\section*{Model and statement}

I want the equilibrium fraction of oxygen vacancies that are bound to a lanthanum atom in lightly doped HfO$_2$, when the total amounts of both defects are fixed. I represent the oxide by a lattice model, and I call a vacancy passivated when it belongs to a pair.

All densities are numbers per unit volume. The oxygen sites have density $N_s$ and the cation sites $N_c$. Impurities replace cations and have total density $X>0$; vacancies sit on oxygen sites and have total density $V>0$. Both totals include the members of pairs. With $P$ the density of pairs, the unpaired vacancies have density $V-P$, the unpaired impurities have density $X-P$, and the paired fraction is $f=P/V$. I write $\beta=1/k_BT$. The model has five premises.

\begin{itemize}
\item[(M1)] Each impurity has $z$ equivalent neighbouring oxygen sites, which I call its shell. Shells do not overlap. The remaining oxygen sites, the outer sites, have density $N'=N_s-zX$, and $N'>V$.
\item[(M2)] A site holds at most one vacancy, and so does a whole shell. An impurity with a vacancy in its shell is a pair, so pairs are one-to-one and have $z$ orientations.
\item[(M3)] A vacancy has the same energy on every outer site, which I take as zero, and the energy $-E_b$ on a shell site. The binding energy $E_b$ is positive and independent of temperature. There is no other interaction between defects.
\item[(M4)] $V$, $X$ and $T$ are fixed and uniform. Each defect keeps one charge state and a pair carries the sum of the two charges, so pairing exchanges no electrons with the bands and the Fermi level does not enter.
\item[(M5)] The defects are dilute: $\delta=(zX+V)/N_s\ll1$.
\end{itemize}

The result I shall derive twice is
\begin{equation}
P=\frac{S-\sqrt{S^2-4VX}}{2},\qquad S=V+X+K,
\label{eq:result}
\end{equation}
with
\begin{equation}
K=\frac{N_s}{z}\,e^{-\beta E_b}.
\label{eq:K}
\end{equation}
The constant $K$ is a density. I abbreviate the square root as $D=\sqrt{S^2-4VX}$.

In \eqref{eq:K}, $N_s$ counts the sites of the vacancy's sublattice and $z$ counts the oxygen sites around one cation. If each oxygen site has $z'$ cation neighbours, counting the cation--oxygen contacts from either end gives $zN_c=z'N_s$, so $N_s/z=N_c/z'$. I may therefore use either sublattice, provided that I divide its site density by the number of its sites that surround one site of the other.

\section*{First route: counting configurations}

\subsection*{The weight of a state with $p$ pairs}

I take a sample of volume $\Omega$ with $n_X=X\Omega$ impurities at fixed positions, $n_V=V\Omega$ vacancies and $M'=N'\Omega$ outer sites. A configuration is a list of the vacant sites. To build one with $p$ pairs, I choose which $p$ of the $n_X$ shells are occupied, choose one of $z$ sites in each of them, and distribute the remaining $n_V-p$ vacancies over the outer sites. The vacancies are indistinguishable, so these choices produce each configuration once. All such configurations have the energy $-pE_b$, and their combined canonical weight is
\begin{equation}
w(p)=\binom{n_X}{p}\,z^p\binom{M'}{n_V-p}\,e^{p\beta E_b},
\qquad 0\le p\le\min(n_V,n_X).
\label{eq:weight}
\end{equation}
The probability of finding $p$ pairs is $w(p)$ divided by the sum of all the weights. Cancelling the factorials, I find for successive weights
\begin{equation}
\frac{w(p+1)}{w(p)}=z\,e^{\beta E_b}\,
\frac{(n_X-p)(n_V-p)}{(p+1)(M'-n_V+p+1)}.
\label{eq:ratio}
\end{equation}
As $p$ grows the numerator falls and the denominator rises. The ratio decreases steadily, so the distribution has a single peak.

\subsection*{The minimum of the free energy}

I locate the peak for a large sample. I define the free energy per unit volume at a given pair density $P=p/\Omega$ by $\Phi=-(k_BT/\Omega)\ln w$ and apply Stirling's formula, $\ln n!=n\ln n-n+O(\ln n)$. The terms of order $\ln n$, divided by $\Omega$, vanish as $\Omega\to\infty$ at fixed densities. The terms linear in $n$ and those in $\ln\Omega$ cancel within each binomial coefficient. What remains is
\begin{equation}
\begin{split}
\beta\Phi(P)={}&-\beta E_bP-P\ln z\\
&-X\ln X+P\ln P+(X-P)\ln(X-P)\\
&-N'\ln N'+(V-P)\ln(V-P)\\
&+(N'-V+P)\ln(N'-V+P).
\end{split}
\label{eq:phi}
\end{equation}
The unit in which I express the densities inside the logarithms drops out, because the coefficients of these logarithms add up to zero. Differentiating once and then again gives
\begin{equation}
\beta\,\frac{d\Phi}{dP}=\ln\frac{P\,(N'-V+P)}{z\,(V-P)(X-P)}-\beta E_b,
\label{eq:slope}
\end{equation}
\begin{equation}
\beta\,\frac{d^2\Phi}{dP^2}=\frac1P+\frac1{X-P}+\frac1{V-P}+\frac1{N'-V+P}.
\label{eq:curv}
\end{equation}
On the interval $0<P<\min(V,X)$ every term of \eqref{eq:curv} is positive. The slope \eqref{eq:slope} tends to $-\infty$ at the lower end and to $+\infty$ at the upper end. There is therefore one minimum, and it lies inside the interval. I call its position $P_L$, the label recalling that the full count of lattice sites has been kept. Setting the slope to zero gives
\begin{equation}
(V-P_L)(X-P_L)=\frac{N'-V+P_L}{z}\,e^{-\beta E_b}\,P_L.
\label{eq:lattice}
\end{equation}

I still have to show that the most probable value is the mean value. Expanding $\ln w=-\beta\Omega\Phi$ to second order about the minimum gives a Gaussian distribution of $p$ with variance
\begin{equation}
\sigma^2=\frac{\Omega}{\beta\,d^2\Phi/dP^2}<\Omega P_L,
\label{eq:var}
\end{equation}
where the inequality follows from the first term of \eqref{eq:curv}. The relative width of the peak is below $(\Omega P_L)^{-1/2}$ and vanishes for a large sample. The equilibrium pair density is then $P_L$.

\subsection*{The dilute limit and the choice of root}

The factor $N'-V+P_L$ in \eqref{eq:lattice} is the density of outer sites without a vacancy. It lies between $N_s(1-\delta)$ and $N_s$, and by (M5) I replace it by $N_s$. This gives the law of mass action
\begin{equation}
(V-P)(X-P)=KP,
\label{eq:mass}
\end{equation}
with the $K$ of \eqref{eq:K}. Collecting powers of $P$ turns it into
\begin{equation}
Q(P)\equiv P^2-SP+VX=0.
\label{eq:quad}
\end{equation}
The discriminant can be written as
\begin{equation}
D^2=(V-X)^2+2(V+X)K+K^2,
\label{eq:disc}
\end{equation}
so both roots are real and $D>K$. At $P=0$ the polynomial has the value $VX>0$. At $P=\min(V,X)$ the left side of \eqref{eq:mass} vanishes, and $Q=-K\min(V,X)<0$. Since $Q$ is positive again for large $P$, one root lies between $0$ and $\min(V,X)$ and the other lies above $\min(V,X)$. The larger root would require more pairs than there are defects of the scarcer kind. I keep the smaller one, $P=(S-D)/2$, which is \eqref{eq:result}.

The same limit simplifies the variance. The last term of \eqref{eq:curv} is at most $\delta/(1-\delta)$ times the first, and I drop it. By \eqref{eq:mass} the other three add up to $(S-2P)/(KP)=D/(KP)$, so
\begin{equation}
\sigma^2=\Omega\,\frac{KP}{D}.
\label{eq:vardil}
\end{equation}

\subsection*{A bound on the dilute step}

Differentiating \eqref{eq:mass} with respect to $K$ at fixed $V$ and $X$ gives $-(S-2P)\,dP/dK=P$, that is,
\begin{equation}
\frac{d\ln P}{d\ln K}=-\frac{K}{D}.
\label{eq:sens}
\end{equation}
By \eqref{eq:disc} this derivative lies between $-1$ and $0$. Now \eqref{eq:lattice} says that $P_L$ solves \eqref{eq:mass} with $K$ replaced by $K(N'-V+P_L)/N_s$, a number between $K(1-\delta)$ and $K$. Integrating \eqref{eq:sens} over that range gives
\begin{equation}
P<P_L<\frac{P}{1-\delta}.
\label{eq:bound}
\end{equation}
Within the lattice model, \eqref{eq:result} thus underestimates the pair density, and the difference is less than $P\delta/(1-\delta)$ at every temperature.

\section*{Second route: capture and escape}

\subsection*{The jump rates}

I now start again from (M1)--(M5) and follow the vacancies in time, without an entropy or a count of configurations. The impurities stay fixed. A vacancy moves by independent thermally activated jumps along links between oxygen sites. The rate of a jump from site $i$, where its energy is $E_i$, to site $j$ is
\begin{equation}
\Gamma_{i\to j}=\nu_{ij}\,e^{-\beta(E_{ij}-E_i)}.
\label{eq:jump}
\end{equation}
The saddle energy $E_{ij}$ and the attempt frequency $\nu_{ij}$ belong to the link and are the same in both directions. A jump that would violate (M2) does not take place. I suppose that no link joins two different shells, so a pair forms or breaks by a jump between a shell site and an outer site.

I label the links that leave one shell by $\ell$ and take them to be the same for every impurity. If link $\ell$ has the saddle energy $E_\ell$ and the attempt frequency $\nu_\ell$, its inward rate is $\Gamma_\ell=\nu_\ell e^{-\beta E_\ell}$. The outward jump starts lower by $E_b$ and crosses the same saddle, so its rate is $\Gamma_\ell e^{-\beta E_b}$. Different links may have different rates. I write their sum as $\Gamma=\sum_\ell\Gamma_\ell$.

\subsection*{The rate equation}

To get a closed equation for $P(t)$ I make a mixing assumption with two parts. First, each outer site holds a vacancy with the same probability
\begin{equation}
c=\frac{V-P}{N'},
\label{eq:c}
\end{equation}
whatever the state of a neighbouring shell. Second, the vacancy of a pair is found on each of the $z$ shell sites with probability $1/z$.

A capture along link $\ell$ needs an empty shell and a vacancy at the outer end of the link. Empty shells have density $X-P$, so these captures occur at the rate $(X-P)\,c\,\Gamma_\ell$ per unit volume. An escape along the same link needs a pair, its vacancy at the inner end of the link, and no vacancy at the outer end. These escapes occur at the rate $(P/z)(1-c)\,\Gamma_\ell e^{-\beta E_b}$. The net rate of pair formation through links of type $\ell$ is
\begin{equation}
J_\ell=\Gamma_\ell\left[(X-P)\,c-\frac{P}{z}\,(1-c)\,e^{-\beta E_b}\right].
\label{eq:flux}
\end{equation}
Jumps within a shell reorient a pair, and jumps between outer sites move an unpaired vacancy; neither changes $P$. Summing \eqref{eq:flux} over the links and inserting \eqref{eq:c}, I get
\begin{equation}
\frac{dP}{dt}=\frac{\Gamma}{N'}\left[(V-P)(X-P)-\frac{N'-V+P}{z}\,e^{-\beta E_b}\,P\right].
\label{eq:ratefull}
\end{equation}
By (M5) I replace both $N'$ and $N'-V+P$ by $N_s$. The equation becomes
\begin{equation}
\frac{dP}{dt}=k_c\,(V-P)(X-P)-k_e\,P,
\label{eq:rate}
\end{equation}
with a capture coefficient and an escape rate
\begin{equation}
k_c=\frac{\Gamma}{N_s},\qquad k_e=\frac{\Gamma}{z}\,e^{-\beta E_b}.
\label{eq:coeffs}
\end{equation}
The sum $\Gamma$ cancels in their ratio, and with it every saddle energy and attempt frequency:
\begin{equation}
\frac{k_e}{k_c}=\frac{N_s}{z}\,e^{-\beta E_b}=K.
\label{eq:Kkin}
\end{equation}
On this route $N_s$ appears because it converts the density of unpaired vacancies into the occupation of one site. The factor $1/z$ appears because a bound vacancy spends that fraction of its time at the inner end of a given link.

\subsection*{The solution in time}

Completing the square in \eqref{eq:rate} gives
\begin{equation}
\frac{dP}{dt}=k_c\left[\left(P-\frac S2\right)^2-\frac{D^2}{4}\right]
=k_c\,(P_--P)(P_+-P),
\label{eq:factor}
\end{equation}
where $P_\pm=(S\pm D)/2$. The number $D$ is real and positive, because $S^2>(V+X)^2\ge4VX$. There are two stationary points, and I let the dynamics decide between them. Any possible initial value satisfies
\begin{equation}
P(0)\le\min(V,X)\le\frac{V+X}{2}<P_+ .
\label{eq:start}
\end{equation}
I introduce the variable
\begin{equation}
u=\frac{P_--P}{P_+-P},\qquad P=\frac{P_--uP_+}{1-u},
\label{eq:u}
\end{equation}
for which \eqref{eq:start} implies $u(0)<1$. Its derivative is $du/dP=-D/(P_+-P)^2$. Multiplying this by \eqref{eq:factor} gives the linear equation $du/dt=-k_cDu$, so
\begin{equation}
u(t)=u(0)\,e^{-t/\tau},\qquad \tau=\frac{1}{k_cD}=\frac{N_s}{\Gamma D}.
\label{eq:tau}
\end{equation}
The variable $u$ stays below $1$, so $P(t)$ stays finite, and $u$ tends to zero. By \eqref{eq:u}, every possible initial state relaxes to
\begin{equation}
P(\infty)=P_-=\frac{S-\sqrt{S^2-4VX}}{2},
\label{eq:final}
\end{equation}
which is \eqref{eq:result} again. For a start without pairs, $u(0)=P_-/P_+$, and the whole transient is
\begin{equation}
P(t)=\frac{P_-P_+\left(1-e^{-t/\tau}\right)}{P_+-P_-\,e^{-t/\tau}}.
\label{eq:transient}
\end{equation}

The stationary state is consistent with the mixing assumption. The bracket in \eqref{eq:flux} is the same for all links, so when the sum of the $J_\ell$ vanishes, each of them vanishes separately. A link between two outer sites has equal rates in the two directions and equal occupations at its ends, so it carries no net current. The same holds for a link within a shell. No current is left that could deplete the sites near an impurity or favour one orientation.

\section*{What each route assumes}

\subsection*{Premises common to both}

Both routes use (M1)--(M5). Premises (M1) and (M2) exclude complexes of one vacancy with two impurities and of one impurity with two vacancies, which is why the single variable $P$ describes the state of association. Premise (M3) excludes binding at more distant sites and any long-range Coulomb energy, which is why a single energy $E_b$ appears. Premise (M4) makes $V$ and $X$ inputs of the calculation.

Premise (M5) enters each route in one step, after an equation that keeps the full site count. Setting the bracket of \eqref{eq:ratefull} to zero reproduces \eqref{eq:lattice}, so the routes agree before that step as well as after it, and the bound \eqref{eq:bound} applies to both. Diluteness refers to sites and places no condition on $f$. Since the routes share the model, their agreement checks the factor $N_s/z$ and the choice of root, while the five premises remain premises.

\subsection*{Premises of the counting route}

The first route assumes that the sample is in canonical equilibrium over all the configurations that (M1) and (M2) allow. It also assumes a large sample, so that Stirling's formula applies and the peak is narrow in the sense of \eqref{eq:var}. It uses no property of the paths between configurations. It yields the fluctuations of the pair number, but no time for reaching equilibrium.

I held the impurities fixed, but this route does not need that. The weight \eqref{eq:weight} is the same for every placement of the impurities that obeys (M1). Summing over placements multiplies all the weights by one factor independent of $p$, so frozen and mobile impurities give the same $P$.

\subsection*{Premises of the kinetic route}

The second route assumes fixed impurities, shells that are not linked to each other, jumps without memory at the rates \eqref{eq:jump}, and the mixing assumption. It does not assume that equilibrium is reached: it derives the approach to the stationary state and shows that \eqref{eq:result} applies once the temperature has been held for a time long compared with $\tau$.

The stationary density depends on the rates through the ratio of outward to inward rate on a link, $e^{-\beta E_b}$. The time $\tau$ depends on more. It contains the saddle energies and attempt frequencies, and it rests on the mixing assumption during the transient, when the currents $J_\ell$ do not vanish. For \eqref{eq:tau} and \eqref{eq:transient}, uniform occupation is therefore a separate premise, which my consistency argument for the stationary state does not cover.

The mixing assumption also treats $P$ as a sharp number, replacing the mean of a product by the product of the means. The first route lets me examine that step at equilibrium. I clear the denominators in \eqref{eq:ratio} and sum over $p$. The boundary terms vanish, and with angle brackets for canonical means I obtain
\begin{equation}
\bigl\langle p\,(M'-n_V+p)\bigr\rangle
=z\,e^{\beta E_b}\,\bigl\langle(n_X-p)(n_V-p)\bigr\rangle .
\label{eq:moment}
\end{equation}
Each mean equals the same product evaluated at $\langle p\rangle$, plus $\sigma^2$. After division by $\Omega^2$ the extra terms vanish as $\Omega\to\infty$, because $\sigma^2/\Omega^2<P_L/\Omega$. What remains is the stationary form of \eqref{eq:ratefull}.

\subsection*{The same premise in two forms}

In the first route I gave a pair no entropy beyond that of its orientations. An additional binding entropy $s_b$ per pair would multiply $w(p)$ by $e^{ps_b/k_B}$ and hence $K$ by $e^{-s_b/k_B}$. In the second route I gave the two directions of a link the same attempt frequency. An outward frequency $\rho$ times the inward one, on every link that leaves a shell, would multiply $k_e$ and hence $K$ by $\rho$. The two extended models agree when $\rho=e^{-s_b/k_B}$, and \eqref{eq:result} then holds with $E_b$ replaced by the binding free energy $E_b+Ts_b$. Below I keep $s_b=0$.

\section*{The paired fraction in the model oxide}

Multiplying the numerator and denominator of \eqref{eq:result} by $S+D$, and separately rearranging \eqref{eq:mass}, gives two forms of the fraction:
\begin{equation}
f=\frac{2X}{S+D}=\frac{X-P}{X-P+K}.
\label{eq:f}
\end{equation}
The second form shows that $f<X/(X+K)$, with equality approached as $V\to0$, when the vacancies occupy a vanishing share of the shells. Since $K$ rises with temperature, \eqref{eq:sens} shows that $f$ falls. For $K\gg V+X$ the pair density tends to $VX/K$. For $K\to0$, \eqref{eq:disc} gives $D\to|V-X|$ and $P\to\min(V,X)$, so $f$ cannot exceed $X/V$ however strong the binding.

From \eqref{eq:sens} and \eqref{eq:mass}, the unpaired vacancies have the apparent activation energy
\begin{equation}
E_a\equiv-\frac{d\ln(V-P)}{d\beta}=E_b\,\frac{X-P}{D}.
\label{eq:Ea}
\end{equation}
As $K\to0$ with $X>V$, I find $V-P\simeq KV/(X-V)$ and $E_a\to E_b$. With $X=V$, I find instead $V-P\simeq\sqrt{KV}$ and $E_a\to E_b/2$.

Putting $P=fV$ in \eqref{eq:mass} gives the impurity density needed for a chosen fraction,
\begin{equation}
X=fV+\frac{f}{1-f}\,K.
\label{eq:inverse}
\end{equation}
Half of the vacancies are paired when $K=X-V/2$. For $X>V/2$ this happens at the temperature
\begin{equation}
T_{1/2}=\frac{E_b}{k_B\ln\left\{N_s/[z\,(X-V/2)]\right\}}.
\label{eq:Thalf}
\end{equation}

For numbers I assume a model of La-doped HfO$_2$ with $N_s=5.0 \times 10^{22}$~cm$^{-3}$, $z=8$ and $E_b=0.5$~eV; the formula unit sets $N_c=N_s/2$. I also assume a single negative effective charge for the impurity, a double positive one for the vacancy, and no other charged defect, so that neutrality requires $V=X/2$. For the kinetics I assume $24$ identical links per shell, each with an assumed attempt frequency of $1.0 \times 10^{13}$~s$^{-1}$ and an assumed saddle energy of $1.0$~eV above the outer sites. All the values below are properties of this model.

With La on $0.1$\,\% of the cation sites, $X=2.50 \times 10^{19}$~cm$^{-3}$, $V=1.25 \times 10^{19}$~cm$^{-3}$ and $\delta=0.00425$. Equations \eqref{eq:K}, \eqref{eq:f}, \eqref{eq:Ea} and \eqref{eq:tau} give the following table.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $K$ (cm$^{-3}$) & $f$ & $V-P$ (cm$^{-3}$) & $E_a/E_b$ & $\tau$ (s)\\
\hline
$400$ & $3.13 \times 10^{15}$ & $0.9997$ & $3.13 \times 10^{15}$ & $0.999$ & $66$\\
$600$ & $3.95 \times 10^{17}$ & $0.9703$ & $3.72 \times 10^{17}$ & $0.944$ & $0.0038$\\
$800$ & $4.43 \times 10^{18}$ & $0.7757$ & $2.80 \times 10^{18}$ & $0.679$ & $1.8 \times 10^{-5}$\\
$1000$ & $1.89 \times 10^{19}$ & $0.4985$ & $6.27 \times 10^{18}$ & $0.427$ & $5.2 \times 10^{-7}$\\
$1200$ & $4.97 \times 10^{19}$ & $0.2997$ & $8.75 \times 10^{18}$ & $0.267$ & $4.1 \times 10^{-8}$\\
\hline
\end{tabular}
\end{center}

Half of the vacancies are paired at $T_{1/2}=999$~K. There $k_BT$ is smaller than $E_b$ by the factor $5.81$, the logarithm in \eqref{eq:Thalf}, which compares the number of oxygen sites with the number of sites in empty shells. With $V=X/2$, \eqref{eq:inverse} becomes $X=Kf/[(1-f)(1-f/2)]$. A paired fraction of $0.9$ at $800$~K then needs La on $0.29$\,\% of the cation sites.

Nearly all vacancies are paired at low temperature, and the fall of the paired fraction on heating moves to higher temperature and broadens as the La content rises. The curves show $f$ from \eqref{eq:f} against $T$ for La on $0.01$\,\% to $0.3$\,\% of the cation sites, each with $V=X/2$, $E_b=0.5$~eV and the same $N_s$ and $z$. Each crosses $f=1/2$ at the temperature \eqref{eq:Thalf}, which I mark for $0.1$\,\% La at $999$~K.

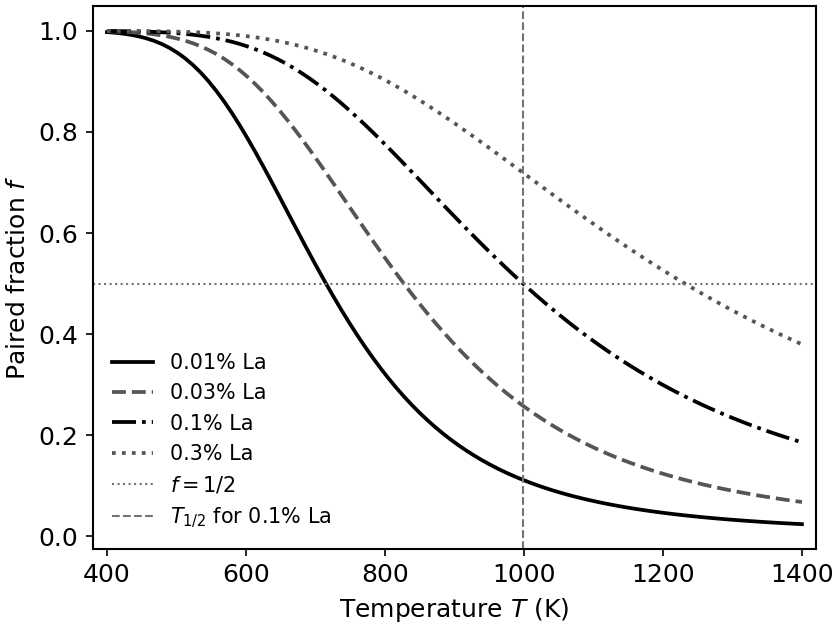

Finally I check the large-sample and dilute steps at $800$~K and the original doping. A cube of edge $20$~nm contains $n_V=100$ vacancies and $n_X=200$ impurities. Summing the weights \eqref{eq:weight} term by term gives $\langle p\rangle/n_V=0.7771$ and $\sigma=3.90$, against $\sigma=3.90$ from \eqref{eq:vardil}. The large-sample equation \eqref{eq:lattice} gives $P_L/V=0.7763$. As \eqref{eq:bound} requires, this lies between the dilute result $f=0.7757$ and $f/(1-\delta)=0.7790$.